\section*{Appendix: Response of line-end pullback to blur, width, dose and gap}

\subsection*{Model and reference state}

A bright line of drawn width $w$ occupies the half-strip $x>0$, $|y|<w/2$, with intensity 1 inside and 0 outside. The image $I$ is the convolution of this pattern with a normalised isotropic Gaussian of standard deviation $b$, the blur. A point prints where $DI\ge t$; here $t$ is a sharp threshold and $D$ is the relative dose, equal to 1 unless stated otherwise. The results hold under these premises: a binary pattern, a Gaussian blur linear in intensity, and a sharp threshold. The reference state has $w=40$~nm and an assumed effective blur $b=15$~nm. All numbers below belong to this model.

The Gaussian factorises in $x$ and $y$, so that
\begin{equation}
I(x,y)=\frac14\left[1+\operatorname{erf}\frac{x}{\sqrt2\,b}\right]
\left[\operatorname{erf}\frac{w/2+y}{\sqrt2\,b}+\operatorname{erf}\frac{w/2-y}{\sqrt2\,b}\right].
\label{eq:image}
\end{equation}
Far from the end the first bracket equals 2. The line prints on size when the threshold contour there passes through $y=\pm w/2$, which requires
\begin{equation}
t=\tfrac12\operatorname{erf}(2a),\qquad a=\frac{w}{2\sqrt2\,b}.
\label{eq:threshold}
\end{equation}
The second bracket is largest at $y=0$, so the printed tip lies on the axis, where $I=\tfrac12\operatorname{erf}(a)\,[1+\operatorname{erf}(x/\sqrt2\,b)]$. The pullback $p$ is the coordinate $x$ of the tip, positive when the printed line is shorter than drawn. Setting $I(p,0)=t$ gives
\begin{equation}
p=\sqrt2\,b\,z,\qquad z=\operatorname{erfinv}(r),\qquad
r=\frac{\operatorname{erf}(2a)}{\operatorname{erf}(a)}-1,
\label{eq:pullback}
\end{equation}
with $\operatorname{erfinv}$ the inverse error function. The error function vanishes at zero and is increasing and strictly concave for positive argument. Hence $\operatorname{erf}(a)<\operatorname{erf}(2a)<2\operatorname{erf}(a)$, so that $0<r<1$ and $p$ is positive and finite. Two facing ends that do not interact turn a drawn gap $g$ into a printed gap $g+2p$.

In the reference state $a=0.943$. The drawn end receives the intensity $\tfrac12\operatorname{erf}(a)=0.409$, below the threshold $t=0.496$. Thus $r=0.214$, $z=0.192$ and $p=4.07$~nm, and a gap between independent ends grows by $8.14$~nm.

\subsection*{Question}

In which direction, and how far, does the tip move when each of the following changes is made separately to the reference state?
\begin{enumerate}
\item The blur rises by 10\,\%, and the threshold is reset to keep the width on size.
\item The drawn width falls by 10\,\%, and the threshold is reset to print the new width on size.
\item The dose rises by 10\,\% at fixed threshold.
\item A second, collinear line end is placed at a drawn gap $g=30$~nm.
\item The same gap is made by cutting a continuous line with a second exposure.
\end{enumerate}

\subsection*{Signs by reasoning}

The quantity $1+r$ is the threshold divided by the intensity at the drawn end. Its dependence on $a$ follows from the logarithmic slope $h(u)=u\operatorname{erf}'(u)/\operatorname{erf}(u)$, where $\operatorname{erf}'(u)=2e^{-u^2}/\sqrt\pi$:
\begin{equation}
\frac{d\ln(1+r)}{d\ln a}=h(2a)-h(a),\qquad
\frac{1}{h(u)}=\int_0^1 e^{u^2(1-s^2)}\,ds .
\label{eq:slope}
\end{equation}
The integral grows with $u>0$, so $h$ decreases, and $r$ and $z$ rise when $a$ falls. A line that is narrower relative to its blur loses intensity on its axis proportionally faster than at its edge.

Change 2 lowers $a$ at fixed $b$ and therefore increases $p$. Change 1 lowers $a$ and also stretches the length $\sqrt2\,b$ that multiplies $z$, so $p$ rises more than in proportion to $b$. Change 3 enlarges the printed region: the tip advances and the line widens. Change 4 adds light from the neighbour at the tip, while the threshold, set far from the ends, stays the same; the pullback decreases. Change 5 replaces the tip by the long edge of another line, which has its own threshold and can be printed on size; the pullback vanishes.

\subsection*{Sizes by calculation}

\paragraph{Blur and width.}
Differentiating $\operatorname{erf}(z)=r$ and using Eq.~\eqref{eq:slope} gives
\begin{equation}
\frac{\partial\ln p}{\partial\ln w}=-\kappa,\qquad
\frac{\partial\ln p}{\partial\ln b}=1+\kappa,\qquad
\kappa=\frac{(1+r)\,[h(a)-h(2a)]}{z\operatorname{erf}'(z)}>0 .
\label{eq:kappa}
\end{equation}
In the reference state $\kappa=2.76$. To first order, each per cent of added blur raises the pullback by 3.76\,\%, and each per cent of lost width raises it by 2.76\,\%. The two logarithmic derivatives sum to 1, because scaling $w$ and $b$ together leaves $a$ unchanged. Keeping $p/w$ fixed while the line shrinks thus requires the blur to shrink by the same factor.

\paragraph{Dose.}
The printed contour is now $I=t/D$. The pullback $p_D$ and the printed width $W$ obey
\begin{equation}
\operatorname{erf}\frac{p_D}{\sqrt2\,b}=\frac{1+r}{D}-1,\qquad
\operatorname{erf}\frac{w+W}{2\sqrt2\,b}+\operatorname{erf}\frac{w-W}{2\sqrt2\,b}=\frac{2t}{D}.
\label{eq:dose}
\end{equation}
At $D=1$ their slopes are
\begin{equation}
\frac{dp_D}{dD}=-\frac{\sqrt2\,b\,(1+r)}{\operatorname{erf}'(z)},\qquad
\frac{dW}{dD}=\frac{\sqrt{2\pi}\,b\operatorname{erf}(2a)}{1-e^{-4a^2}},
\label{eq:doseslope}
\end{equation}
equal to $-23.7$~nm and $38.4$~nm. Change 3 widens the line to $43.5$~nm. The pullback vanishes at $D=1+r=1.21$, where the line prints $46.8$~nm wide. Since $r>0$, no single dose puts both the width and the tip at their drawn positions.

\paragraph{Facing end.}
Two collinear lines form an infinite line minus a rectangle of length $g$. With the origin moved to the centre of the gap, the condition $I=t$ at the tips $x=\pm G/2$ becomes
\begin{equation}
\operatorname{erf}\frac{G+g}{2\sqrt2\,b}-\operatorname{erf}\frac{G-g}{2\sqrt2\,b}=1-r ,
\label{eq:gap}
\end{equation}
where $G$ is the printed gap and $(G-g)/2$ is the pullback of each end. For $g/b\to\infty$ the first term tends to 1, and $G=g+2p$ is recovered. To first order in the light from the neighbour, the pullback changes by
\begin{equation}
\Delta p=-\sqrt2\,b\,\frac{\operatorname{erfc}\!\left(z+g/\sqrt2\,b\right)}{\operatorname{erf}'(z)},
\label{eq:neighbour}
\end{equation}
with $\operatorname{erfc}=1-\operatorname{erf}$. For change 4, Eq.~\eqref{eq:gap} gives $G=37.2$~nm, against $38.1$~nm for independent ends. The left side of Eq.~\eqref{eq:gap} decreases with $G$ for $G>0$, so an open gap requires $g>g_c=2\sqrt2\,b\operatorname{erfinv}[(1-r)/2]=15.4$~nm. At smaller drawn gaps the lines merge.

\paragraph{Comparison.}
The table sets the first-order estimates from Eqs.~\eqref{eq:kappa}, \eqref{eq:doseslope} and \eqref{eq:neighbour} beside the full solutions of Eqs.~\eqref{eq:pullback}, \eqref{eq:dose} and \eqref{eq:gap}. All entries are in nm and refer to one end.
\begin{center}
\begin{tabular}{lccc}
\hline
Change & First-order $\Delta p$ & Full $\Delta p$ & New pullback\\
\hline
1. More blur & $+1.53$ & $+1.66$ & $5.72$\\
2. Narrower line & $+1.12$ & $+1.26$ & $5.33$\\
3. Higher dose & $-2.37$ & $-2.12$ & $1.95$\\
4. Facing end & $-0.45$ & $-0.49$ & $3.58$\\
\hline
\end{tabular}
\end{center}
All four signs agree with the reasoning, and the added blur moves the tip farther than the equal fractional loss of width. The largest relative deviation of a first-order estimate from the full change is 12\,\%.

\subsection*{Line and cut}

For change 5, a long bright cut line of drawn width $g$ crosses the continuous line at right angles. It has the same blur and is thresholded separately, and its printed region is taken to be removed from the first line without further bias. By Eq.~\eqref{eq:threshold}, the cut prints on size at the threshold $t_{\mathrm{cut}}=\tfrac12\operatorname{erf}(g/\sqrt2\,b)$. Its long edges define both tips, so $G=g$ and $\Delta p=-p=-4.07$~nm, with the width of the first line unchanged. An overlay shift of the cut along the line moves both tips equally and preserves the gap.

A single exposure can reach the same printed gap of $30$~nm if the gap is drawn smaller, at $24.5$~nm according to Eq.~\eqref{eq:gap}. The two routes differ in their response to an error in the drawn dimension. The printed width of the cut obeys Eq.~\eqref{eq:gap} with $2t_{\mathrm{cut}}$ on the right, so implicit differentiation at fixed threshold gives, for both,
\begin{equation}
\frac{dG}{dg}=\coth\frac{gG}{4b^2}.
\label{eq:error}
\end{equation}
At equal $G$, the smaller drawn dimension has the larger error factor: $1.48$ for the corrected single exposure, against $1.31$ for the cut. For the $30$~nm gap in the reference state, the cut therefore removes the pullback, keeps the line on size, and amplifies an error in the drawn gap less than the corrected single exposure does.

Which gap must be drawn to print a given gap $G$? The plot shows the required $g$ at $w=40$ nm and $b=15$ nm: the cut, with its threshold reset for each gap, follows $g=G$, while the single exposure needs $24.5$ nm for the target of $30$ nm and approaches the independent-end asymptote $g=G-2p$ at wide gaps. As $G\to0$ the single-exposure curve levels off at $g_c=15.4$ nm, so its inverse slope, the error factor of Eq.~\eqref{eq:error}, grows without bound.

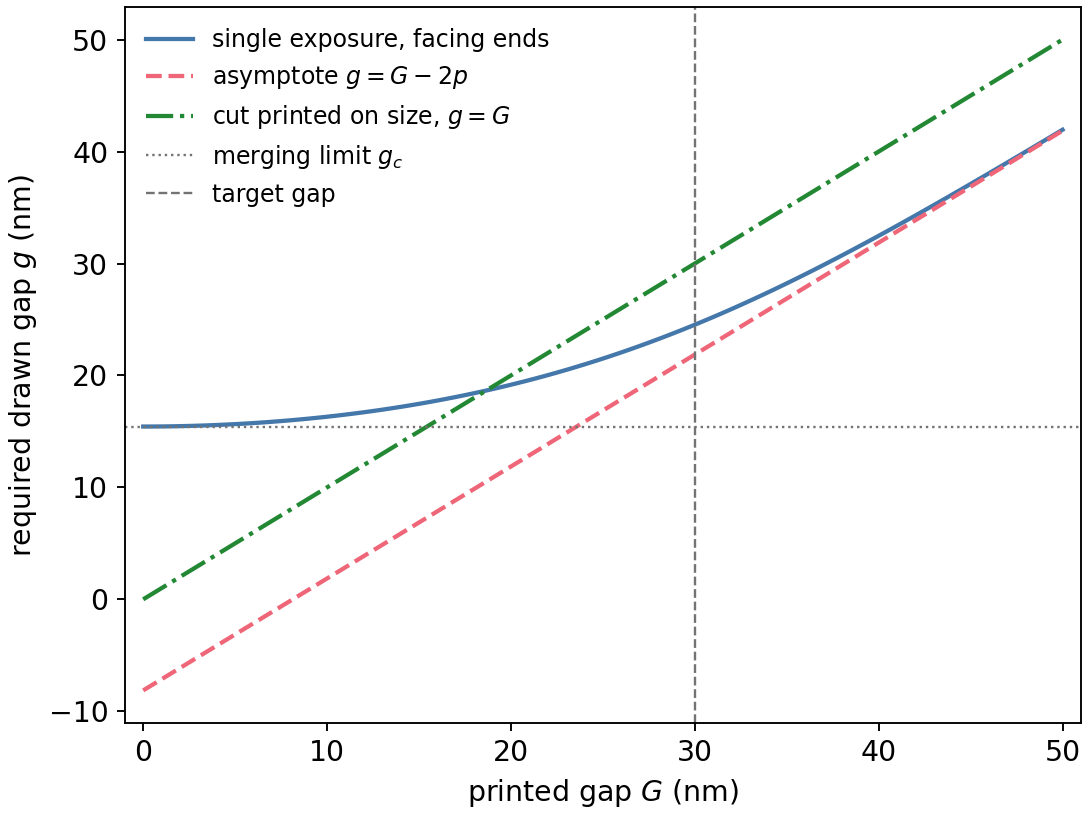

